# Which temperature belongs in the current limit?

**On the result itself.** Black's law for the median life of a line carrying a steady current density of magnitude $j$ is

$$t_{50}=A\,j^{-n}\exp\!\left(\frac{E}{kT}\right),$$

where $T$ is the temperature of the metal, $E$ the activation energy and $k$ Boltzmann's constant. Lives are lognormal with width $s$, the standard deviation of $\ln t$. The time at which a fraction $F$ has failed is therefore $t_F=t_{50}\,e^{sz}$, with $z=\Phi^{-1}(F)$ and $\Phi$ the standard normal distribution function. For $F<1/2$, $z$ is negative.

Let the subscript $s$ mark stress and $u$ mark use, except that $s$ standing alone is the width. Suppose $A$, $n$, $E$ and $s$ are the same in both conditions. Setting $t_F=t_L$ in use and dividing by the stress median removes $A$:

$$\frac{t_L}{t_{50,s}}=\left(\frac{j_u}{j_s}\right)^{-n}\exp\!\left[\frac{E}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right]e^{sz}.$$

Solved for the current density, this gives the limit

$$j_0=j_s\left(\frac{t_{50,s}}{t_L}\right)^{1/n}\exp\!\left[\frac{E}{nk}\left(\frac1{T_u}-\frac1{T_s}\right)\right]\exp\!\left(\frac{sz}{n}\right).$$

**On the silent step.** Black's law asks for metal temperatures. If $T_s$ is read from the oven and $T_u$ from the substrate of the device, the formula has acquired an assumption: the current does not heat the line. This assumption is dropped below, and the others stay.

From here on, $T_s$ and $T_u$ denote substrate temperatures, and $T_s^m$ and $T_u^m$ the metal temperatures above them. With $y=\ln(j_u/j_s)$, the condition on the current becomes

$$n y=\ln\frac{t_{50,s}}{t_L}+sz+\frac{E}{k}\left(\frac{1}{T_u^m(y)}-\frac1{T_s^m}\right).$$

The unknown now stands on both sides, because the use current sets the use temperature. The left side rises with $y$. The right side falls if the metal temperature rises with current, so there is at most one solution.

**On how hot the line gets.** Take a wide metal film of thickness $h$ on an oxide of thickness $d$ and thermal conductivity $\kappa$. Heat leaves straight down through the oxide, the metal has one temperature through its thickness, and the lower oxide face is at the substrate temperature $T$. In the steady state, the power generated per area equals the power conducted per area:

$$\rho(T^m)\,j^2h=\frac{\kappa\,(T^m-T)}{d}.$$

Write $K=hd/\kappa$ and let the resistivity be linear, $\rho(T^m)=\rho(T)+\rho'\,(T^m-T)$, with $\rho'>0$. Then

$$\Delta T=T^m-T=\frac{K\rho(T)\,j^2}{1-K\rho' j^2},\qquad K\rho'j^2<1.$$

The denominator expresses feedback: a warmer line has more resistance and generates more heat at the same current. To first order in $K$ the feedback drops out, leaving $\Delta T=K\rho(T)j^2$. The limit $K\to0$ is perfect cooling and restores the silent step.

**On why a small temperature rise counts.** To first order in $K$, the reciprocal metal temperature is $1/T-\Delta T/T^2$. The logarithm of the median life therefore falls by

$$\varepsilon=\frac{E\,\Delta T}{kT^2}=\frac{E}{kT}\,\frac{\Delta T}{T}.$$

The relative temperature rise is multiplied by $E/kT$. It is $\varepsilon$, and not $\Delta T/T$, that has to be compared with one. Write

$$\varepsilon_s=\frac{E K\rho(T_s)j_s^2}{kT_s^2},\qquad
\varepsilon_u=\frac{E K\rho(T_u)j_0^2}{kT_u^2}.$$

Using $j_0$ in $\varepsilon_u$ is consistent. The change from $j_0$ to the corrected current is itself of order $K$, so it alters $\varepsilon_u$ at order $K^2$.

**On the first correction.** Put these expansions into the equation for $y$ and subtract the equation for $j_0$. What remains is

$$\ln\frac{j_1}{j_0}=\frac{\varepsilon_s-\varepsilon_u}{n},$$

where $j_1$ is the limit corrected to first order. Heating in the test raises the permitted current: the measured median belonged to a hotter line than the oven reading suggested. Heating in use lowers it. Their ratio is

$$\frac{\varepsilon_u}{\varepsilon_s}=\frac{\rho(T_u)}{\rho(T_s)}\left(\frac{T_s}{T_u}\right)^2\left(\frac{j_0}{j_s}\right)^2.$$

When this ratio is below one, leaving out the heating gives a limit that is too low, which is the safe side. That conclusion has a premise of its own: $n$ and $E$ must be the parameters of the metal.

**On where $n$ came from.** Suppose $n$ was obtained by varying the current about $j_s$ with the oven held at $T_s$. The fitted exponent is the local slope

$$n_{\rm fit}=-\frac{\partial\ln t_{50}}{\partial\ln j}.$$

Since $\Delta T\propto j^2$ at first order, $\partial\Delta T/\partial\ln j=2\Delta T$. The Arrhenius factor adds this dependence to the exponent:

$$n_{\rm fit}=n+2\varepsilon_s.$$

More current shortens life directly and also by warming the line. A fit against oven temperature books both effects under $n$.

**On where $E$ came from.** Suppose $E$ was obtained by varying the oven temperature about $T_s$ at fixed $j_s$. The fitted energy is $E_{\rm fit}=k\,\partial\ln t_{50}/\partial(1/T)$, while the metal responds to $1/T^m$. With $\alpha=\rho'/\rho(T_s)$, the temperature rise obeys $\partial\Delta T/\partial T=\alpha\Delta T$ at first order. Hence

$$\frac{E_{\rm fit}}{E}=\frac{\partial(1/T^m)}{\partial(1/T)}=\frac{T^2}{(T^m)^2}\left(1+\frac{\partial\Delta T}{\partial T}\right)
=1+\left(\alpha-\frac{2}{T_s}\right)\Delta T_s .$$

The two terms oppose each other. The reciprocal scale is compressed at the higher metal temperature, while the growing resistance stretches the range of metal temperatures.

**On the correction to a fitted limit.** Let $j_{\rm fit}$ be the limit obtained by putting $n_{\rm fit}$, $E_{\rm fit}$ and substrate temperatures into the original formula. Define the logarithmic derating and a temperature factor:

$$L=\ln\frac{j_s}{j_0},\qquad B=(2-\alpha T_s)\,\frac{T_s-T_u}{T_u}.$$

The change of $E$ shifts the numerator of the formula for $\ln(j/j_s)$ by

$$\frac{E_{\rm fit}-E}{k}\left(\frac1{T_u}-\frac1{T_s}\right)=-\varepsilon_sB.$$

The change of $n$ multiplies $\ln(j_0/j_s)=-L$ by $1-2\varepsilon_s/n$. Together,

$$\ln\frac{j_{\rm fit}}{j_0}=\frac{\varepsilon_s(2L-B)}{n}.$$

Subtracting this from the first correction gives

$$\ln\frac{j_1}{j_{\rm fit}}=\frac{\varepsilon_s\,(1+B-2L)-\varepsilon_u}{n}.$$

The term $-2L$ can reverse the sign. Since $\varepsilon_u$ is positive, $L>(1+B)/2$ is sufficient to make the fitted limit too high at first order. The reason is the length of the extrapolation: an error in temperature enters once, but an error in $n$ acts over the whole logarithmic distance from $j_s$ to the use current.

**On the numbers for a power-device line.** Take a model Al line with its substrate at 175 °C in use and 250 °C in the test, where 0 °C is 273.15 K. The stress current density is 10⁶ A/cm², and the example takes a measured median of 500 h. The target is 87600 h at a failed fraction of 0.001.

The assumed life parameters are $n=2$, $E=$ 0.7 eV and $s=$ 0.4. The assumed thermal model has a metal thickness of 3000 nm, an oxide thickness of 400 nm and an oxide conductivity of 1.2 W/(m K). The assumed resistivity is 44 nΩ m at the use temperature, rising by 0.115 nΩ m per kelvin. All results below belong to this model.

The original formula with the metal's parameters gives $z=$ −3.09 and $j_0=$ 1.49 × 10⁵ A/cm². The first-order quantities are:

| Quantity | Stress | Use |
|---|---:|---:|
| Temperature rise $\Delta T$ (K) | 5.26 | 0.0981 |
| $E/kT$ | 15.5 | 18.1 |
| $\varepsilon$ | 0.156 | 0.00397 |

Heating in use contributes less than a tenth of what heating in the test contributes. With $n$ and $E$ known for the metal, the first correction multiplies the limit by 1.08, an increase of 7.9 %.

With fitted parameters the direction changes. Here $L=$ 1.90 and $(1+B)/2=$ 0.572, so the sufficient condition is met. The first correction multiplies $j_{\rm fit}$ by 0.811, a reduction of 19 %.

**On what first order leaves out.** The heat balance can be kept with its feedback. Write $g=K\rho'j_s^2$ and $T_s^m=T_s+\Delta T_s$, now with the unexpanded $\Delta T_s$. Differentiating Black's law along the heat balance gives

$$n_{\rm fit}=n+\frac{2E\,\Delta T_s}{k(T_s^m)^2(1-g)},\qquad
E_{\rm fit}=\frac{E\,T_s^2}{(T_s^m)^2(1-g)} .$$

For the model line these are $n_{\rm fit}=$ 2.31 and $E_{\rm fit}=$ 0.694 eV. The original formula then returns $j_{\rm fit}=$ 1.91 × 10⁵ A/cm². Solving the equation for $y$ with both metal temperatures gives $j_*=$ 1.61 × 10⁵ A/cm².

| Factor on the uncorrected limit | First correction | Full heat balance |
|---|---:|---:|
| Metal's $n$ and $E$: on $j_0$ | 1.08 | 1.08 |
| Fitted $n$ and $E$: on $j_{\rm fit}$ | 0.811 | 0.842 |

The second row shows the larger gap between the columns. There the formula divides by $n_{\rm fit}$, and the first correction keeps the linear term of that division. It overstates the reduction in this model but has the right sign.

The oxide thickness $d$ is varied in the figure, which shows the four factors of the table with the measured median, the substrate temperatures of 175 °C and 250 °C and all other inputs of the model line held fixed; the table belongs to $d=$ 400 nm. All four start from one at $d=0$, where cooling is perfect. With the metal's parameters the factor rises and the first correction stays close to the full heat balance, while with fitted parameters the factor falls and the first correction drops increasingly below the full result.

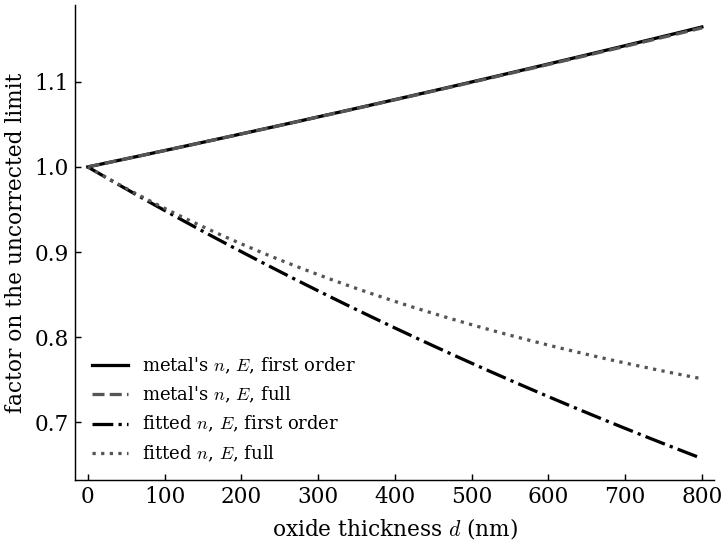

**On what the error does to the failed fraction.** Let the line run at $j_{\rm fit}$. Its true median $t_{50,u}$ follows from Black's law with the metal's $n$ and $E$ and both metal temperatures. The fraction failed by the target time is

$$F_L=\Phi\!\left(\frac{\ln(t_L/t_{50,u})}{s}\right).$$

The model gives $F_L=$ 0.0130, more than ten times the permitted 0.001. The narrow width $s$ is the lever: a shift $\delta$ in $\ln t_{50,u}$ moves the argument of $\Phi$ by $-\delta/s$.

**On reading the temperature from the line.** The correction needs $\Delta T_s$, and the line's resistance supplies it. If the geometry is fixed, resistance is proportional to resistivity. Let $R_0$ be the resistance at the same substrate temperature in the limit of zero current. Then

$$\frac{R(j_s)}{R_0}=1+\alpha\,\Delta T_s,\qquad
\Delta T_s=\frac{1}{\alpha}\left(\frac{R(j_s)}{R_0}-1\right).$$

For the model line the resistance rises by 1.16 %, which corresponds to 5.32 K. This route does not need $h$, $d$ or $\kappa$ separately.

**On choosing the stress current.** At fixed oven temperature $\varepsilon_s\propto j_s^2$. Halving $j_s$ leaves $j_0$ unchanged at zeroth order, divides $\varepsilon_s$ by four and lowers $L$ by $\ln2$. The first correction to the fitted limit becomes

$$\frac{1}{n}\left[\frac{\varepsilon_s}{4}\,(1+B-2L+2\ln2)-\varepsilon_u\right],$$

with $\varepsilon_s$ and $L$ still those of the original test. In the model this is a reduction of 2.6 %, in place of 19 %. The price is test time. The median grows by the factor $2^n\exp(3\varepsilon_s/4)$, which is 4.50 here. The first factor comes from the lower current and the second from the cooler metal.

**On repairing the procedure.** Assign to each test its metal temperature and fit

$$\ln t_{50}=\ln A-n\ln j+\frac{E}{kT^m}.$$

The explanatory variables are now those of Black's law, so the slopes are $n$ and $E/k$ themselves. Then solve the equation for $y$ with $T_s^m$ and $T_u^m(y)$. Correcting the stress temperature while keeping an exponent fitted against oven temperature would raise the limit and leave the error in $n$ in place. The temperature has to be corrected in the fit and in the extrapolation together.